Drift offset and stability of run-to-run EWMA control: gain and drift from a closed-loop record

Process and controller

A model PECVD chamber deposits one oxide film per run. The runs are numbered n = 0, 1, 2, … from a chamber clean, and the growing wall coating is taken to change the film thickness by the same amount d in every run. If uₙ is the departure of the RF power from its nominal value, the thickness is

yₙ = A + B uₙ + d n.  (1)

The intercept A, the process gain B and the drift d are constant and unknown. Each film is measured before the next run, with the reading zₙ = yₙ + εₙ. The gauge errors εₙ include rounding, are independent, and have zero mean and standard deviation σ. The model has no other random input. We write eₙ = yₙ − T for the true deviation from the target thickness T, and mₙ = zₙ − T for the measured deviation.

The controller holds a fixed gain estimate b and a running intercept estimate aₙ. It applies the deadbeat recipe, the power that would put the film on target if both estimates were right. It then updates the intercept by an exponentially weighted moving average (EWMA) with weight 0 < w ≤ 1:

uₙ = (T − aₙ)/b,  aₙ₊₁ = w(zₙ − b uₙ) + (1 − w)aₙ.  (2)

We take every requested power to be delivered and (1) to hold at that power.

The problem

The controller runs with T = 300 nm, b = 0.20 nm/W and w = 0.15. It starts from a₀ = T, so that u₀ = 0. The gauge has σ = 0.3 nm. The N = 12 readings below were made for this exercise and are rounded as data are; they are the values on which the controller acts. The last column is the accumulated deviation Sₙ = m₀ + … + mₙ₋₁, with S₀ = 0.

n     zₙ (nm)     Sₙ (nm)
0     312.2     0
1     307.7     12.2
2     305.8     19.9
3     304.6     25.7
4     302.8     30.3
5     302.2     33.1
6     302.7     35.3
7     301.9     38.0
8     301.7     39.9
9     302.2     41.6
10    301.3     43.8
11    301.8     45.1

Find A, B and d, the offset at which the mean thickness settles, and the weight at which the loop loses stability, each with its standard error.

The forward model

The recipe gives b uₙ = T − aₙ, which reduces the update to aₙ₊₁ = aₙ + w mₙ. The power therefore changes by

uₙ₊₁ − uₙ = −w mₙ/b.  (3)

Subtract (1) for run n from (1) for run n + 1 and use mₙ = eₙ + εₙ. With the loop gain g = wB/b,

eₙ₊₁ = (1 − g)eₙ + d − g εₙ.  (4)

For g ≠ 0 and no gauge error, this recursion has the fixed point

e∞ = d/g = d b/(wB),  (5)

at which the correction g e∞ made in each run cancels the drift added in that run. Iterating (4) gives

eₙ = e∞ + (e₀ − e∞)(1 − g)ⁿ − g Σₖ (1 − g)ⁿ⁻¹⁻ᵏ εₖ,  (6)

where k runs from 0 to n − 1. We call the loop stable if the influence of the initial deviation dies out. By (6) this requires |1 − g| < 1, that is,

0 < wB/b < 2.  (7)

The transient keeps its sign for 0 < g < 1, vanishes after one run for g = 1, and alternates in sign for 1 < g < 2. In a stable loop the mean deviation tends to the offset (5). The variance of the last term of (6) is a geometric series with limit σ²g²/[1 − (1 − g)²] = σ²g/(2 − g). The steady mean square deviation is thus

M = d²/g² + σ²g/(2 − g).  (8)

Inversion

By (6), feedback carries each gauge error into later films, so the readings scatter about the mean transient with correlated errors. We obtain equations with independent errors by summing (3), which gives uₙ = −wSₙ/b, and inserting this in (1):

mₙ = e₀ + d n − g Sₙ + εₙ,  e₀ = A − T.  (9)

This relation is linear in e₀, d and g, and we fit it by least squares. Let ⟨ ⟩ denote an average over the N runs, and define the centred variables νₙ = n − ⟨n⟩ and sₙ = Sₙ − ⟨S⟩. Summed over the record,

P = Σ νₙ² = 143,
Q = Σ sₙ² = 2088.15 nm²,
C = Σ νₙsₙ = 514.35 nm,
U = Σ νₙmₙ = -106.95 nm,
V = Σ sₙmₙ = -475.93 nm².

Hats mark estimates. Minimising the sum of squared residuals with respect to e₀ gives ê₀ = ⟨m⟩ − d̂⟨n⟩ + ĝ⟨S⟩. The other two conditions are then P d̂ − C ĝ = U and C d̂ − Q ĝ = V. Provided that Δ = PQ − C² is not zero,

ĝ = (CU − PV)/Δ,  d̂ = (QU − CV)/Δ.  (10)

The data give ĝ = 0.383, d̂ = 0.630 nm per run and ê₀ = 12.09 nm. The residual standard deviation, with N − 3 degrees of freedom, is 0.32 nm, against the given σ = 0.3 nm.

How the gauge errors carry through

Inserting (9) into the definitions of U and V gives U = Pd − Cg + Σ νₙεₙ and V = Cd − Qg + Σ sₙεₙ. By (10), the errors δg = ĝ − g and δd = d̂ − d are

δg = Σ (Cνₙ − Psₙ)εₙ/Δ,  δd = Σ (Qνₙ − Csₙ)εₙ/Δ.  (11)

The coefficients depend on the gauge errors through Sₙ, but that dependence enters (11) at second order in ε. We work to first order, treat the coefficients as fixed and evaluate them from the record. Squaring the sums and using the independence of the εₙ gives

var g = σ²P/Δ,  var d = σ²Q/Δ,  cov(g, d) = σ²C/Δ,  (12)

where var and cov refer to the estimates. The correlation coefficient is C/√(PQ) = 0.94. It is positive because a larger drift in (9) can be partly compensated by a stronger correction.

The intercept has the error δA = ⟨ε⟩ − ⟨n⟩δd + ⟨S⟩δg. The coefficients in each sum of (11) add to zero, so ⟨ε⟩ is uncorrelated with δd and δg, and

var A = σ²[1/N + (Q⟨n⟩² − 2C⟨n⟩⟨S⟩ + P⟨S⟩²)/Δ].  (13)

Linearising (5) gives δe∞ = (δd − e∞δg)/g, whence

var e∞ = σ²(Q − 2Ce∞ + Pe∞²)/(g²Δ).  (14)

The settings b and w carry no error. The process gain B = gb/w and the critical weight w_c = 2b/B = 2w/g therefore have the same relative standard error as g, here 5.1 percent. The inferred values for the model chamber are

A = 312.1 ± 0.3 nm,
B = 0.511 ± 0.026 nm/W,
d = 0.63 ± 0.07 nm per run,
g = 0.383 ± 0.019,
e∞ = 1.65 ± 0.12 nm,
w_c = 0.78 ± 0.04.

The relative error of the offset, 7.2 percent, is smaller than that of the drift, 12 percent, because the correlated errors of d and g partly cancel in their ratio.

What separates gain from drift

Without gauge errors, summing (6) gives

Sₙ = n e∞ + (e₀ − e∞)[1 − (1 − g)ⁿ]/g.

Adding a multiple of n to Sₙ leaves Δ unchanged, so the first term contributes nothing to it, and Δ is proportional to (e₀ − e∞)² at fixed g and N. In the limit of small σ at fixed e₀ ≠ e∞, the transient dominates the gauge noise in Sₙ and Δ tends to this noise-free value, so that (12) gives a standard error of g inversely proportional to |e₀ − e∞|. A noise-free record that starts at the offset has Δ = 0: it fixes the ratio d/g and leaves the gain, and with it the stability limit, undetermined. The information on B in the present record comes from the initial distance from the offset, 10.4 nm.

Consequences for the choice of weight

The process gain is 2.55 times the controller's estimate. The present weight satisfies (7), but w = 1 exceeds w_c by more than five standard errors. With that weight the transient would be multiplied by 1 − B/b = -1.55 in each run and would grow with alternating sign.

Raising w within the stable range lowers the offset as 1/w. Since g < 2, the offset remains above d/2 = 0.32 nm, while the noise term of (8) diverges as w approaches w_c. At the inferred parameters, the weight w_c/2 = 0.39 gives g = 1. The transient then ends after one run, the offset equals d, and the steady root mean square deviation √M falls from its present 1.65 nm to √(d² + σ²) = 0.70 nm.

Equation (8) splits √M into the offset d/g and the gauge noise σ√(g/(2 − g)), added in quadrature; all three are plotted against w at the inferred B and d, with b = 0.20 nm/W and σ = 0.3 nm. At the present weight, w = 0.15, the offset accounts for almost all of the deviation. The total passes through a shallow minimum somewhat above w_c/2 and then rises steeply with the noise as w approaches w_c = 0.78.

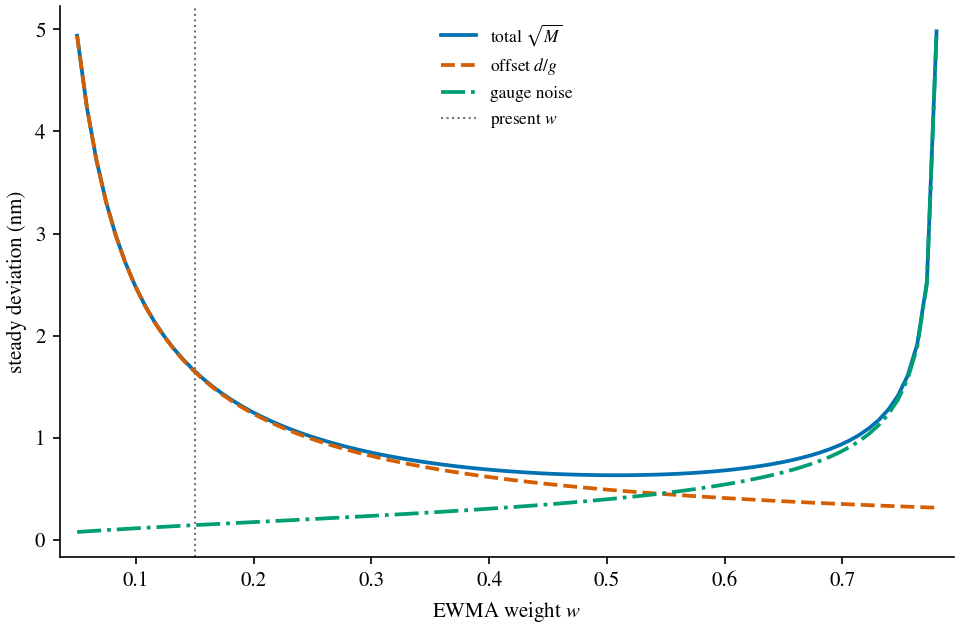

